# Closing of a selective oxidation window by a mixed oxide

## Statement

Let A and B be two solids with the oxides AO$_m$ and BO$_n$. The oxygen potential is measured from pure O$_2$ gas at the standard pressure $p^\circ$ = 1 bar and counted per mole of O$_2$:

$$g=\mu_{\mathrm{O_2}}-\mu^\circ_{\mathrm{O_2}}=RT\ln\frac{p_{\mathrm{O_2}}}{p^\circ}.$$

Let $g_A$ and $g_B$ be the potentials at which A coexists with AO$_m$ and B with BO$_n$, and let $g_B<g_A$. Without a mixed oxide, metallic A and BO$_n$ are stable side by side for $g_B<g<g_A$. This interval is the selective oxidation window.

Now let a mixed oxide form by

$$\mathrm{AO}_m+r\,\mathrm{BO}_n\rightarrow \mathrm{AB}_r\mathrm{O}_{m+rn},\qquad \Delta G^\circ=D<0,$$

with $r>0$ and $D$ counted per mole of AO$_m$. Then:

1. Metallic A in contact with BO$_n$ has the upper limit
$$g_U=g_A+\frac{2D}{m}.$$
2. The window becomes $g_B<g<g_U$. It is empty if and only if
$$-D\ \ge\ \frac{m}{2}\,(g_A-g_B).$$
3. The window is non-empty if and only if the exchange reaction
$$\mathrm{A}+\left(r+\frac mn\right)\mathrm{BO}_n\rightarrow \mathrm{AB}_r\mathrm{O}_{m+rn}+\frac mn\,\mathrm{B}$$
has a positive standard Gibbs energy.

## Premises

- Temperature and total pressure are fixed. The gas is ideal and holds $g$ at a set value by exchanging O$_2$ with the solids.
- The solids are A, B, AO$_m$, BO$_n$ and one mixed oxide. Each is a pure phase of fixed composition, so alloys, compounds of A with B and further oxides are excluded.
- Gibbs energies of the solids are taken at their standard values. Surface and strain energies are left out.
- A and B do not leave through the gas. Their total amounts $N_A>0$ and $N_B>0$ are fixed.
- "Stable" means that the assemblage is the unique minimum of the thermodynamic potential derived below. Rates do not enter.

## Proof

### The potential to be minimised

When the solids take up $\Delta N$ moles of O$_2$, the gas loses the Gibbs energy $\mu_{\mathrm{O_2}}\Delta N$. The total Gibbs energy of solids and gas therefore changes by $\Delta G_{\text{solids}}-\mu_{\mathrm{O_2}}\Delta N$. At fixed temperature and pressure, equilibrium minimises

$$\Omega=G_{\text{solids}}-\mu_{\mathrm{O_2}}N,$$

where $N$ is the amount of oxygen in the solids, counted as O$_2$.

Since $N_A$ and $N_B$ are fixed, the constant $N_A\mu^\circ_A+N_B\mu^\circ_B$ can be subtracted from $\Omega$. Each phase then contributes its Gibbs energy of formation from A, B and O$_2$ at the potential $g$. For AO$_m$ this is

$$\phi(\mathrm{AO}_m)=\Delta G^\circ_A-\frac m2\,g,$$

where $\Delta G^\circ_A$ belongs to A + $(m/2)$O$_2$ → AO$_m$. Coexistence of A and AO$_m$ at $g_A$ requires $\phi(\mathrm{AO}_m)=0$ there, hence $\Delta G^\circ_A=mg_A/2$. The same argument applies to B. The contributions per mole are

$$\phi(\mathrm A)=\phi(\mathrm B)=0,$$

$$\phi(\mathrm{AO}_m)=\frac m2(g_A-g),\qquad \phi(\mathrm{BO}_n)=\frac n2(g_B-g),$$

$$\phi(\mathrm{mix})=\frac m2(g_A-g)+\frac{rn}2(g_B-g)+D.$$

The last line adds the Gibbs energy of the mixing reaction to those of its two oxides.

### Comparison with every other assemblage

Start from $N_A$ moles of A and $N_B$ moles of BO$_n$. Any other assemblage contains $x_1$ moles of AO$_m$, $x_2$ moles of B and $x_3$ moles of mixed oxide, none of them negative and at least one positive. Conservation of A and B leaves

$$N_A-x_1-x_3\ \text{ moles of A},\qquad N_B-x_2-rx_3\ \text{ moles of BO}_n.$$

The difference of the potential from its starting value is

$$\Delta\Omega=x_1\phi(\mathrm{AO}_m)+x_3\phi(\mathrm{mix})-(x_2+rx_3)\phi(\mathrm{BO}_n).$$

Inserting the contributions cancels the terms in $rx_3(g_B-g)$:

$$\Delta\Omega=x_1\,\frac m2(g_A-g)+x_2\,\frac n2(g-g_B)+x_3\left[\frac m2(g_A-g)+D\right].$$

If all three coefficients are positive, every other assemblage has a higher potential, and A + BO$_n$ is stable. Conversely, each $x_i$ can be made small and positive with the other two equal to zero, because $N_A$ and $N_B$ are positive. A coefficient that is zero or negative therefore gives another assemblage with an equal or lower potential. Stability thus requires all three conditions:

$$g<g_A,\qquad g>g_B,\qquad g<g_A+\frac{2D}{m}=g_U.$$

Because $D<0$, the third condition implies the first. The window is $g_B<g<g_U$, which proves the first result. This interval is empty precisely when $g_U\le g_B$, that is,

$$g_A+\frac{2D}{m}\le g_B\quad\Longleftrightarrow\quad -D\ge\frac m2(g_A-g_B),$$

which proves the second result.

### The exchange reaction

Set $x_3=1$ and $x_2=m/n$ in $\Delta\Omega$, with $x_1=0$. This is one mole of the exchange reaction. It neither takes up nor releases O$_2$, since the oxygen bound to A comes from BO$_n$. Its Gibbs energy is

$$\Delta G_x=\frac m2(g-g_B)+\frac m2(g_A-g)+D=D+\frac m2(g_A-g_B)=\frac m2(g_U-g_B).$$

The potential $g$ has cancelled, and $\Delta G_x$ has the sign of $g_U-g_B$. The window is therefore non-empty if and only if $\Delta G_x>0$, which proves the third result. If $\Delta G_x<0$, A and BO$_n$ can lower their Gibbs energy by reacting with each other, whatever the oxygen pressure.

### What the upper limit refers to

The limit $g_U$ holds for A in contact with BO$_n$. Suppose instead that $N_A>N_B/r$ and that all B is bound in the mixed oxide, with the remaining A metallic. Let another assemblage contain $x_1$ moles of AO$_m$, $x_2$ moles of B and $y$ moles of BO$_n$. The mixed oxide then amounts to $(N_B-x_2-y)/r$ moles, and the potential differs from that of A + mixed oxide by

$$\Delta\Omega'=x_1\,\frac m2(g_A-g)+x_2\,\frac n2(g-g_B)-\frac{x_2+y}{r}\left[\frac m2(g_A-g)+D\right].$$

For $g$ below $g_A$ and above both $g_U$ and $g_B$, the bracket is negative, and $\Delta\Omega'$ is positive for every such change. Excess A therefore stays metallic beside the mixed oxide up to $g_A$, after the BO$_n$ has been consumed.

## Numerical illustration: iron on SiO$_2$

Consider a model iron film on SiO$_2$ at 1100 K, with stoichiometric FeO and Fe$_2$SiO$_4$ as the other oxides. Here A = Fe, B = Si, $m=1$ and $n=2$. One mole of Fe$_2$SiO$_4$ contains two moles of FeO and one of SiO$_2$, so $r=1/2$.

The three energies are assumed parameters of the model:

- $g_A$ = −390 kJ per mole O$_2$ for Fe/FeO,
- $g_B$ = −710 kJ per mole O$_2$ for Si/SiO$_2$,
- $D$ = −8 kJ per mole FeO.

The upper limit falls by $-2D/m$ = 16 kJ per mole O$_2$. With $p_{\mathrm{O_2}}/p^\circ=\exp(g/RT)$, the limits are:

| Limit | $g$ (kJ per mole O$_2$) | $p_{\mathrm{O_2}}/p^\circ$ |
|---|---|---|
| Fe/FeO, without silicate | −390 | 3.03 × 10⁻¹⁹ |
| Fe + SiO$_2$/Fe$_2$SiO$_4$ | −406 | 5.26 × 10⁻²⁰ |
| Si/SiO$_2$ | −710 | 1.93 × 10⁻³⁴ |

The silicate multiplies the highest permitted oxygen pressure by $\exp(2D/mRT)$ = 0.174. Between the first two limits, iron in contact with SiO$_2$ is converted to Fe$_2$SiO$_4$, although iron alone would not form FeO.

The remaining window is 304 kJ per mole O$_2$ wide. Closing it would require

$$-D\ge\frac12(g_A-g_B),$$

which is 160 kJ per mole FeO. The assumed $-D$ is 5 percent of this threshold. The exchange reaction

$$\mathrm{Fe}+\mathrm{SiO_2}\rightarrow\tfrac12\,\mathrm{Fe_2SiO_4}+\tfrac12\,\mathrm{Si}$$

accordingly has $\Delta G_x$ = 152 kJ per mole Fe. This is positive, so in the model the silicate narrows the selective oxidation window but does not close it.

The Gibbs energy release $-D$ is varied in the plot of the three limits, with $g_A$ = −390 and $g_B$ = −710 kJ per mole O$_2$ held fixed. The window is the gap between $g_U$ and $g_B$, which shrinks linearly and closes where the two lines cross, at $-D$ = 160 kJ per mole FeO. At the assumed $-D$ = 8 kJ per mole FeO, $g_U$ still lies close to $g_A$.

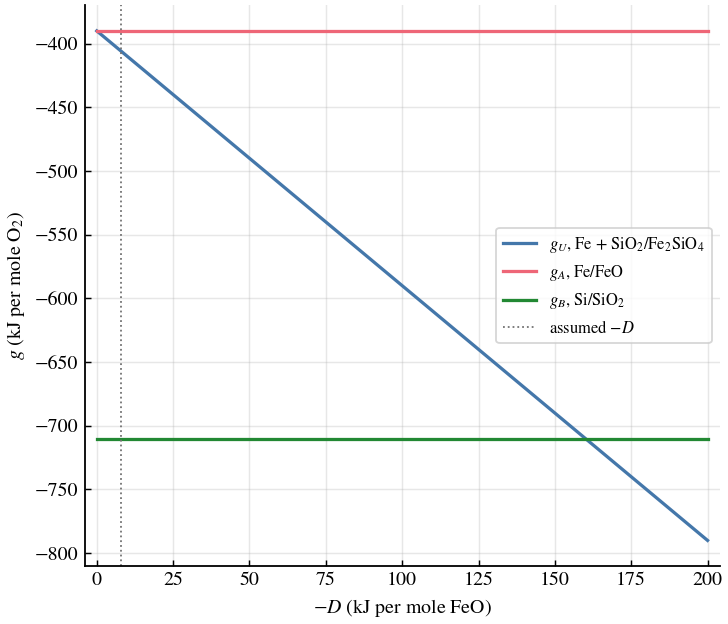

